\section*{Point-dipole coupling and the J/H classification of a molecular pair}

\subsection*{Statement}

Two identical molecules have equal, parallel transition dipoles of magnitude $\mu$. Their centres are a distance $r$ apart, and the dipoles make an angle $\theta$ with the line joining the centres, $0\le\theta\le\pi/2$. In SI units and in a homogeneous medium of relative permittivity $\varepsilon$, the excitation-transfer coupling of the pair is
\begin{equation}
J=\frac{\mu^2\,(1-3\cos^2\theta)}{4\pi\varepsilon_0\varepsilon\, r^3}.
\label{eq:J}
\end{equation}
Let $E_0$ be the energy needed to excite either molecule within the pair when $J$ is left out. The two one-excitation states of the pair have energies and dipole strengths
\begin{equation}
E_+=E_0+J,\quad |\mathbf M_+|^2=2\mu^2;\qquad
E_-=E_0-J,\quad |\mathbf M_-|^2=0.
\label{eq:result}
\end{equation}
Dipole strength means the squared transition dipole from the pair's ground state. The bright state is the one labelled $+$, whatever the sign of $J$. The pair is called J-type if the bright state lies below $E_0$ and H-type if it lies above. The boundary is
\begin{equation}
\theta_{\rm m}=\arccos\frac{1}{\sqrt3}=54.7^\circ .
\label{eq:magic}
\end{equation}
For $\theta<\theta_{\rm m}$ the bright state is red-shifted (J-type), and for $\theta>\theta_{\rm m}$ it is blue-shifted (H-type).

\subsection*{Premises}

\begin{enumerate}
\item Each molecule has a ground state $|g\rangle$ and one excited state $|e\rangle$, both with real wavefunctions. The nuclei are fixed.
\item The molecules do not exchange electrons. They interact through the Coulomb force without retardation.
\item Terms that create or remove two excitations at once are dropped.
\item Each transition density is replaced by a point dipole.
\item The light field is the same at both molecules.
\end{enumerate}
The energy $E_0$ includes the shift $D$ that a molecule's surroundings, its partner among them, give to its excitation energy. If an isolated molecule absorbs at $E_{\rm iso}$, then $E_0=E_{\rm iso}+D$, and the bright state is displaced from $E_{\rm iso}$ by $D+J$. The classification refers to the part $J$.

\subsection*{Proof}

\paragraph{Coupling.} Represent each transition density by charges $+q$ and $-q$ at the ends of a rod of length $l$ along the unit vector $\mathbf u$, with $\mu=ql$. The matrix element that moves the excitation from one molecule to the other is the Coulomb energy of these two charge pairs. Like charges are separated by $\mathbf r$, unlike charges by $\mathbf r\pm l\mathbf u$, so that
\begin{equation}
J_l=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon\, l^2}
\left[\frac{2}{r}-\frac{1}{|\mathbf r+l\mathbf u|}-\frac{1}{|\mathbf r-l\mathbf u|}\right].
\label{eq:Jl}
\end{equation}
With $x=l/r$ and $k=\cos\theta$,
\begin{equation}
\frac{r}{|\mathbf r\pm l\mathbf u|}=(1\pm 2kx+x^2)^{-1/2}
=1\mp kx+\tfrac12(3k^2-1)x^2+O(x^3).
\end{equation}
In the sum of the two signs the linear terms cancel. The bracket in \eqref{eq:Jl} becomes $(1-3k^2)\,l^2/r^3$ plus terms of higher order in $l$. Letting $l\to0$ at fixed $\mu$ gives \eqref{eq:J}.

\paragraph{Energies.} In the basis $|eg\rangle$, $|ge\rangle$, with energies measured from the ground state $|gg\rangle$,
\begin{equation}
H=\begin{pmatrix}E_0&J\\ J&E_0\end{pmatrix},\qquad
|\pm\rangle=\frac{|eg\rangle\pm|ge\rangle}{\sqrt2},\qquad
H|\pm\rangle=(E_0\pm J)|\pm\rangle .
\label{eq:H}
\end{equation}

\paragraph{Dipole strengths.} The dipole operator of the pair is the sum of the molecular ones. Hence
\begin{equation}
\mathbf M_\pm=\frac{\mu\mathbf u\pm\mu\mathbf u}{\sqrt2},
\end{equation}
which is $\sqrt2\,\mu\mathbf u$ for the upper sign and zero for the lower. This proves \eqref{eq:result}. The bright transition is polarised along $\mathbf u$.

\paragraph{Sign.} On $0\le\theta\le\pi/2$ the function $1-3\cos^2\theta$ rises from $-2$ to $1$ and vanishes at $\cos\theta=1/\sqrt3$. This gives \eqref{eq:magic} and the two classes.

\paragraph{Choice of phase.} Replacing $|e\rangle$ by $-|e\rangle$ on one molecule reverses both its transition dipole and the off-diagonal element of $H$. The bright state is then the difference of the new basis states, and its energy is $E_0-(-J)=E_0+J$, as before. The sign of the coupling has a spectral meaning once the relative direction of the two dipoles is fixed. Here they point the same way.

\subsection*{Smallest model: two sexithiophene neighbours}

Two neighbouring sexithiophene molecules with parallel long axes are represented by two sites with one excited state each. The transition dipole is assumed to lie along the long axis. Let $d$ be the distance between the two axes and $s$ the slip of one molecule along its axis. Then $r^2=d^2+s^2$ and $\cos\theta=s/r$, and \eqref{eq:J} becomes
\begin{equation}
J(s)=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon}\,
\frac{d^2-2s^2}{(d^2+s^2)^{5/2}} .
\label{eq:slip}
\end{equation}
The coupling changes sign at $s=d/\sqrt2$.

The assumed parameters are $\mu=8$~D, $\varepsilon=3$, $d=0.6$~nm and $E_0=2.5$~eV. The first geometry has no slip; the second has an assumed slip of 0.6~nm. With these values the sign change falls at $s=0.424$~nm. Equations \eqref{eq:slip} and \eqref{eq:H} give

\begin{center}
\begin{tabular}{lcc}
\hline
 & no slip & with slip\\
\hline
$\theta$ (degrees) & 90.0 & 45.0\\
$r$ (nm) & 0.6 & 0.849\\
$J$ (meV) & $+61.6$ & $-10.9$\\
bright state $E_+$ (eV) & 2.562 & 2.489\\
dark state $E_-$ (eV) & 2.438 & 2.511\\
$|\mathbf M_+|^2$ (D$^2$) & 128 & 128\\
class & H & J\\
\hline
\end{tabular}
\end{center}

The slip exchanges the order of the bright and dark states and leaves their dipole strengths unchanged. These energies belong to the point-dipole model with the assumed parameters.

\subsection*{Comparison with the general statement}

For unit vectors $\mathbf u_1$, $\mathbf u_2$ along the two dipoles and $\mathbf n=\mathbf r/r$, the same limit of small charge pairs gives
\begin{equation}
J=-\frac{\mu^2}{4\pi\varepsilon_0\varepsilon}
(\mathbf u_1\!\cdot\!\nabla)(\mathbf u_2\!\cdot\!\nabla)\frac1r
=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon\, r^3}
\left[\mathbf u_1\!\cdot\!\mathbf u_2-3(\mathbf u_1\!\cdot\!\mathbf n)(\mathbf u_2\!\cdot\!\mathbf n)\right].
\label{eq:general}
\end{equation}
The matrix $H$ keeps its form if both molecules have the same $E_0$, so the energies are again $E_0\pm J$. With $\alpha$ the angle between the dipoles, the dipole strengths are
\begin{equation}
|\mathbf M_\pm|^2=\tfrac12\mu^2|\mathbf u_1\pm\mathbf u_2|^2=\mu^2(1\pm\cos\alpha).
\label{eq:strength}
\end{equation}
Their sum is $2\mu^2$ for every $\alpha$. Setting $\mathbf u_1=\mathbf u_2$ turns \eqref{eq:general} into \eqref{eq:J} and \eqref{eq:strength} into the strengths $2\mu^2$ and zero. The two-site model with parallel axes is therefore the case in which one state takes the whole strength. For $0<\alpha<\pi$ both states absorb, and the spectrum has two lines separated by $2|J|$ when $J\ne0$.

\subsection*{What the premises exclude}

\paragraph{Finite length.} For rods with slip $s$, \eqref{eq:Jl} reads
\begin{equation}
J_l(s)=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon\, l^2}
\left[\frac{2}{\sqrt{d^2+s^2}}-\frac{1}{\sqrt{d^2+(s+l)^2}}-\frac{1}{\sqrt{d^2+(s-l)^2}}\right].
\end{equation}
Without slip this is positive for every $l$, because $\sqrt{d^2+l^2}>d$, and the pair stays H-type. Its ratio to the point-dipole value is
\begin{equation}
\frac{J_l(0)}{J(0)}=\frac{2d^2}{l^2}\left[1-\frac{1}{\sqrt{1+l^2/d^2}}\right].
\end{equation}
For an assumed charge separation $l=1.5$~nm the ratio is 0.201. At the slip used in the table, $J_l=+5.77$~meV, whereas the point dipoles give $-10.9$~meV. The class changes from J to H. With this $l$ the coupling vanishes at a slip of 1.02~nm, where $\theta=30.4^\circ$, instead of at $\theta_{\rm m}$. The boundary \eqref{eq:magic} thus belongs to the limit $l/r\to0$. For rods longer than their spacing, as here, the point-dipole formula can give the wrong class. The energies $E_0\pm J_l$ and the dipole strengths of \eqref{eq:result} still follow from \eqref{eq:H}.

The coupling is plotted against the slip $s$ for point dipoles and for rods with $l=1.5$~nm, with $\mu=8$~D, $\varepsilon=3$ and $d=0.6$~nm held fixed. Between the two sign changes, at $s=0.424$~nm for the point dipoles and 1.02~nm for the rods, the curves lie on opposite sides of zero, and the two models assign the pair to different classes.

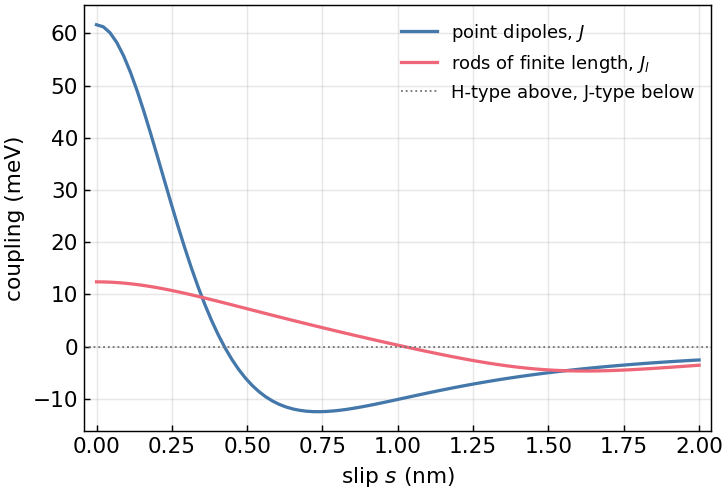

\paragraph{Double excitation.} If the third premise is lifted, the Coulomb interaction also couples $|gg\rangle$ to $|ee\rangle$ with the element $J$. Take the energy of $|ee\rangle$ without this coupling as $2E_0$. The states $|\pm\rangle$ are unaffected, while the ground state moves to $E_0-\sqrt{E_0^2+J^2}$. The bright transition energy and its strength become
\begin{equation}
\hbar\omega_+=J+\sqrt{E_0^2+J^2},\qquad
|\mathbf M_+|^2=2\mu^2\left(1-\frac{J}{\sqrt{E_0^2+J^2}}\right).
\label{eq:double}
\end{equation}
The strength follows from the ground state $\cos\varphi\,|gg\rangle-\sin\varphi\,|ee\rangle$ with $\tan2\varphi=J/E_0$, since both components reach $|+\rangle$ with the dipole $\sqrt2\,\mu\mathbf u$ and $(\cos\varphi-\sin\varphi)^2=1-\sin2\varphi$. For the point-dipole pair without slip the transition energy rises by 0.760~meV above $E_0+J$, and the strength falls by 2.47 per cent. For $J\ne0$, $\sqrt{E_0^2+J^2}$ lies between $E_0$ and $E_0+|J|$. The shift $\hbar\omega_+-E_0$ therefore keeps the sign of $J$, and the classification is unchanged.